# Exponential compression by a vapour jet

A vapour jet that streams from the inlet of a pump towards its outlet drags gas molecules along by collisions. The gas becomes denser towards the outlet, and this density gradient drives diffusion back towards the inlet. When the two transports cancel, there is no net gas flow, and the ratio of outlet to inlet gas density is

$$K=\exp\!\left(\frac{uL}{D}\right).$$

Here $u$ is the jet speed, $L$ the length of the jet along the pumping direction and $D$ the diffusivity of the gas in the vapour. The derivation below obtains $D$ from molecular collisions, then $K$ from a momentum balance, and finally the dependence of $K$ on vapour density and boiler power.

## Premises and conventions

The $x$ axis points in the pumping direction. The inlet end of the jet is at $x=0$ and the outlet end at $x=L$. All densities are number densities. The premises are:

1. **Uniform jet.** The vapour has density $n_v$, mean velocity $u>0$ along $x$ and temperature $T$, the same everywhere between $x=0$ and $x=L$.
2. **Trace gas.** The gas density $n(x)$ satisfies $n\ll n_v$, and the gas leaves the density, velocity and temperature of the vapour unchanged.
3. **One dimension, steady state.** The gas density depends on $x$ alone and does not change in time. No gas enters or leaves through the sides of the jet, and the side walls exert no drag on it.
4. **Local velocity distributions.** Gas molecules of mass $m$ have a Maxwell distribution at temperature $T$ about their mean velocity $v(x)$. Vapour molecules of mass $M$ have a Maxwell distribution at the same $T$ about $u$.
5. **Hard-sphere collisions.** A gas molecule and a vapour molecule collide elastically when their centres come within the distance $a$. The collision cross-section is $\sigma=\pi a^2$. Successive collisions are uncorrelated.
6. **Slow drift.** The relative drift $w=u-v$ is small enough for the drag force to be taken as linear in $w$. The next term is derived below, so that this premise can be checked.

Two abbreviations are used throughout, the reduced mass $\mu$ and the thermal velocity scale $s$:

$$\mu=\frac{mM}{m+M},\qquad s=\sqrt{\frac{k_BT}{\mu}}.$$

## Step 1: momentum passed on in one collision

Let $\mathbf g$ be the velocity of a vapour molecule relative to a gas molecule before they collide, and $\mathbf g'$ the same quantity afterwards. With $\mathbf V$ the velocity of the centre of mass, the velocity of the gas molecule is

$$\mathbf c=\mathbf V-\frac{M}{m+M}\,\mathbf g .$$

The collision leaves $\mathbf V$ unchanged. The gas molecule therefore gains the momentum

$$m(\mathbf c'-\mathbf c)=\mu(\mathbf g-\mathbf g').$$

An elastic collision keeps the magnitude $g$ and turns the direction by an angle $\theta$. For hard spheres with impact parameter $b$, the line of centres at contact makes an angle $\psi$ with $\mathbf g$, where $\sin\psi=b/a$. The velocity component along the line of centres is reversed, so $\theta=\pi-2\psi$ and

$$\cos\theta=2\sin^2\psi-1=\frac{2b^2}{a^2}-1 .$$

The impact parameters are spread evenly over the disc of radius $a$, so $b$ has the probability density $2b/a^2$. The mean fraction of the relative momentum that is passed on is

$$\langle 1-\cos\theta\rangle=\int_0^a\frac{2b}{a^2}\left(2-\frac{2b^2}{a^2}\right)db=2-1=1 .$$

The components of $\mathbf g'$ perpendicular to $\mathbf g$ average to zero by rotational symmetry about $\mathbf g$. On average, a collision with relative velocity $\mathbf g$ thus gives the gas molecule the momentum $\mu\mathbf g$.

## Step 2: mean drag force on a gas molecule

A gas molecule meets vapour molecules of relative velocity $\mathbf g$ at a rate proportional to the volume swept per unit time, $\sigma g$. Multiplying by the vapour density and by the momentum per collision, and averaging over the relative velocities, gives the mean force along $x$:

$$f=\mu n_v\sigma\,\langle g\,g_x\rangle .$$

Collisions between two gas molecules conserve the total momentum of the gas and add nothing to the mean force.

The relative velocity is the difference of two independent Gaussian variables. Its mean is $w$ along $x$, and the variance of each component is

$$\frac{k_BT}{m}+\frac{k_BT}{M}=\frac{k_BT}{\mu}=s^2 .$$

Its distribution is therefore

$$\varphi(\mathbf g)=\varphi_0(g)\,\exp\!\left(\frac{wg_x}{s^2}-\frac{w^2}{2s^2}\right),\qquad
\varphi_0(g)=\frac{e^{-g^2/2s^2}}{(2\pi s^2)^{3/2}} .$$

To first order in $w$ the exponential factor is $1+wg_x/s^2$. The leading 1 contributes nothing to $\langle g\,g_x\rangle$, because $g\,g_x$ is odd in $g_x$. What remains is

$$\langle g\,g_x\rangle=\frac{w}{s^2}\langle g\,g_x^2\rangle_0=\frac{w}{3s^2}\langle g^3\rangle_0 .$$

The subscript 0 denotes an average over $\varphi_0$, and the factor $1/3$ follows from the equivalence of the three directions. The remaining average is

$$\langle g^3\rangle_0=\frac{4\pi}{(2\pi s^2)^{3/2}}\int_0^\infty g^5e^{-g^2/2s^2}\,dg
=\frac{4\pi}{(2\pi s^2)^{3/2}}\,8s^6=8\sqrt{\frac{2}{\pi}}\,s^3 .$$

The force is thus proportional to the relative drift:

$$f=\zeta\,(u-v),\qquad \zeta=\frac83\sqrt{\frac2\pi}\;\mu\, n_v\,\sigma\, s .$$

**The next term.** The second-order term of $\varphi$ is even in $g_x$ and drops out. The third-order term of the exponential factor is

$$w^3\left(\frac{g_x^3}{6s^6}-\frac{g_x}{2s^4}\right).$$

Direction averaging gives $\langle g\,g_x^4\rangle_0=\langle g^5\rangle_0/5$, and the same type of integral as above gives $\langle g^5\rangle_0=6s^2\langle g^3\rangle_0$. The third-order contribution to $\langle g\,g_x\rangle$ becomes

$$w^3\langle g^3\rangle_0\left(\frac{1}{5s^4}-\frac{1}{6s^4}\right)=\frac{w^3}{30s^4}\langle g^3\rangle_0 .$$

Compared with the linear term, this multiplies the force by $1+w^2/(10s^2)$. The slow-drift premise therefore means $w^2\ll 10s^2$.

## Step 3: momentum balance and diffusivity

Consider the gas in a thin slab of the jet. Its partial pressure is $nk_BT$, so the pressure difference across the slab exerts a force $-k_BT\,dn/dx$ per unit volume. The vapour adds the drag force $nf$ per unit volume. In steady state, their sum equals the net outflow of momentum carried by the mean motion:

$$\frac{d}{dx}\left(mnv^2\right)=-k_BT\frac{dn}{dx}+n\zeta(u-v).$$

For zero flow, $v=0$ and the left side vanishes. For a finite flow, the further premise is made that the left side can be dropped against the terms on the right. Solving for the particle flux $J=nv$ then gives

$$J=nu-D\frac{dn}{dx},\qquad D=\frac{k_BT}{\zeta}.$$

In a vapour at rest, $u=0$ and this reduces to Fick's law, which identifies $D$ as the diffusivity of the gas in the vapour. Inserting $\zeta$ and $k_BT=\mu s^2$ yields

$$D=\frac38\sqrt{\frac{\pi}{2}}\;\frac{s}{n_v\sigma}.$$

At fixed temperature and for a fixed pair of molecules, $s$ and $\sigma$ are constants. Hence $D\propto 1/n_v$: half the vapour density doubles the diffusivity.

## Step 4: density profile and compression ratio

At zero flow, $J=0$ and the flux law becomes

$$\frac{dn}{dx}=\frac uD\,n .$$

Premise 1 makes $u/D$ independent of $x$. Dividing by $n$ and integrating from the inlet to a point $x$ gives

$$\ln\frac{n(x)}{n(0)}=\frac{ux}{D},\qquad n(x)=n(0)\,e^{ux/D}.$$

At the outlet end this is the stated result:

$$\boxed{K=\frac{n(L)}{n(0)}=\exp\!\left(\frac{uL}{D}\right)}$$

The sign follows from the chosen axis: the jet moves towards larger $x$, so the gas is denser at the outlet. The length over which the density grows by a factor $e$ is $D/u$, and a factor of 10 takes the length $(D/u)\ln 10$.

**Why zero flow matters.** In steady state without side losses, $J$ is the same at every $x$. With $n(0)$ given, the flux law has the solution

$$n(x)=\frac Ju+\left(n(0)-\frac Ju\right)e^{ux/D}.$$

Setting $x=L$ and dividing by $n(0)$ gives

$$\frac{n(L)}{n(0)}=K-\frac{J}{u\,n(0)}\,(K-1).$$

Since $K>1$, a net flow in the pumping direction, $J>0$, makes the density ratio smaller than $K$. A density ratio measured during pumping is therefore not to be inserted for $K$. Solving the same equation for the flow gives the pumping speed per unit area:

$$\frac{J}{n(0)}=u\,\frac{K-n(L)/n(0)}{K-1}.$$

It equals $u$ when the two end densities are equal, and it falls linearly to zero as the density ratio rises to $K$.

## Step 5: dependence on vapour density

Substituting the diffusivity into the exponent shows the full dependence on the jet:

$$\ln K=\frac{uL}{D}=\frac83\sqrt{\frac2\pi}\;\frac{\sigma}{s}\;n_v\,u\,L .$$

For a given gas, vapour and temperature, $\ln K$ is proportional to $n_vuL$. The compression ratio itself is exponential in this product.

Suppose the vapour density changes from $n_{v1}$ to $n_{v2}=r\,n_{v1}$ while $u$, $L$ and $T$ stay the same. The exponent is multiplied by $r$, so

$$K_2=K_1^{\,r}.$$

For a small change, differentiation gives

$$\frac{dK}{K}=\ln K\;\frac{dn_v}{n_v}.$$

The relative change of $K$ is the relative change of the vapour density multiplied by $\ln K$. A jet with a large exponent is thus more sensitive to its vapour supply than a jet with a small one.

The cubic term of the drag force does not alter the proportionality to $n_v$. At zero flow $w=u$, so that term multiplies $\ln K$ by $1+u^2/(10s^2)$, a factor independent of the vapour density.

## Step 6: from boiler power to vapour density

Let $P$ be the electrical power of the boiler and $P_{\rm loss}$ the heat that escapes without producing vapour. In steady state, the rest supplies the energy that turns returning liquid into moving vapour. If all the vapour passes through the jet cross-section $A$, and each molecule takes up the energy $\varepsilon$, then

$$P-P_{\rm loss}=n_v\,u\,A\,\varepsilon .$$

The energy $\varepsilon$ covers heating, evaporation and the motion of the jet. Take $u$, $T$, $A$, $\varepsilon$ and $P_{\rm loss}$ to be the same at two power settings. Dividing the two energy balances gives

$$r=\frac{n_{v2}}{n_{v1}}=\frac{P_2-P_{\rm loss}}{P_1-P_{\rm loss}} .$$

With $P_{\rm loss}>0$ and $P_2<P_1$, this ratio is smaller than $P_2/P_1$. The vapour density then falls by a larger fraction than the boiler power.

## Numerical illustration: nitrogen at reduced boiler power

A model jet pumps nitrogen, with a molecular mass of 28 amu. The boiler power is lowered from 500 W to 340 W. The nitrogen density at the outlet end of the jet is held at 10¹¹ cm⁻³, and there is no net flow. The question is how far the compression ratio falls and how far the inlet density rises.

The jet is described by these assumed parameters:

- vapour molecular mass: 500 amu
- centre distance at collision, $a$: 0.6 nm
- temperature: 400 K
- jet speed: 100 m/s
- jet length: 10 cm
- vapour density at full power: 2 × 10¹⁴ cm⁻³
- heat loss at both power settings: 100 W

**Vapour density.** The energy balance gives $r=$ 0.600, whereas the ratio of the boiler powers is 0.680. The reduced vapour density is 1.20 × 10¹⁴ cm⁻³.

**Diffusivity.** The reduced mass is 26.5 amu, the velocity scale $s$ is 354 m/s and the cross-section is 1.13 nm². The formulas for $D$, $\ln K$ and $K$ then give:

| Quantity | Full power | Reduced power |
|---|---:|---:|
| Diffusivity $D$ (m²/s) | 0.736 | 1.23 |
| Length for a factor of 10, $(D/u)\ln10$ (cm) | 1.69 | 2.82 |
| Exponent $uL/D$ | 13.6 | 8.15 |
| Compression ratio $K$ | 7.97 × 10⁵ | 3480 |
| Inlet nitrogen density (cm⁻³) | 1.25 × 10⁵ | 2.88 × 10⁷ |

**Check of the premises.** At reduced power, the largest nitrogen density in the jet is 0.083 % of the vapour density, in line with the trace-gas premise. The cubic term raises the drag force by 0.80 %. Including it changes the exponent at reduced power from 8.15 to 8.22 and the compression ratio from 3480 to 3710.

**Result.** In the linear-drag model, the lower boiler power reduces the nitrogen compression ratio from 7.97 × 10⁵ to 3480. With the outlet density held fixed, the inlet density rises by a factor of 229.

At reduced boiler power the nitrogen density climbs less steeply along the jet than at full power. The plot shows $n(x)$ at zero net flow for both settings, with the outlet density held at 10¹¹ cm⁻³, the jet speed at 100 m/s and the temperature at 400 K. On the logarithmic density axis the two profiles are straight lines that meet at the outlet and are furthest apart at the inlet.

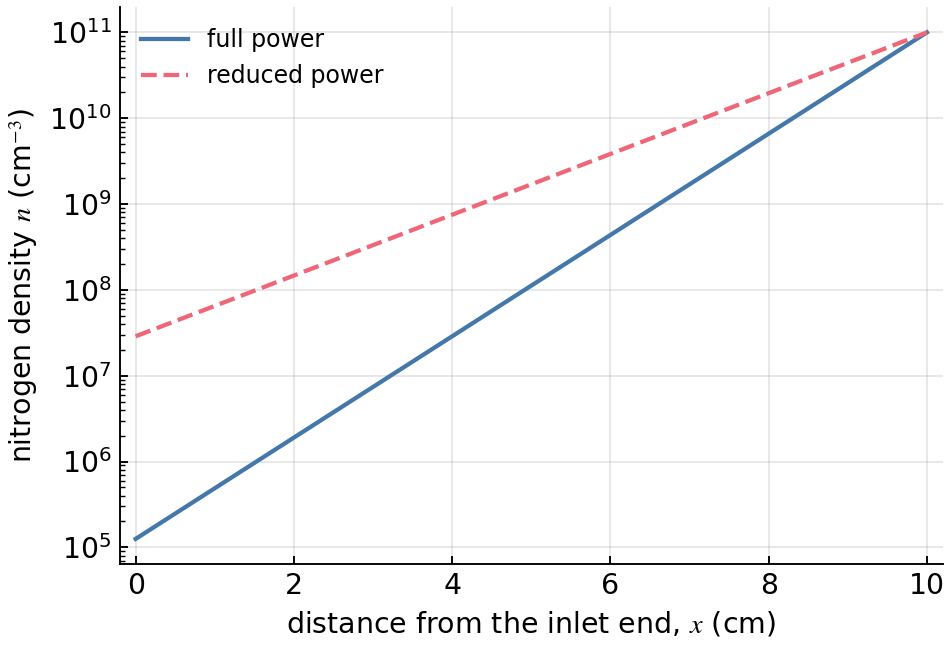

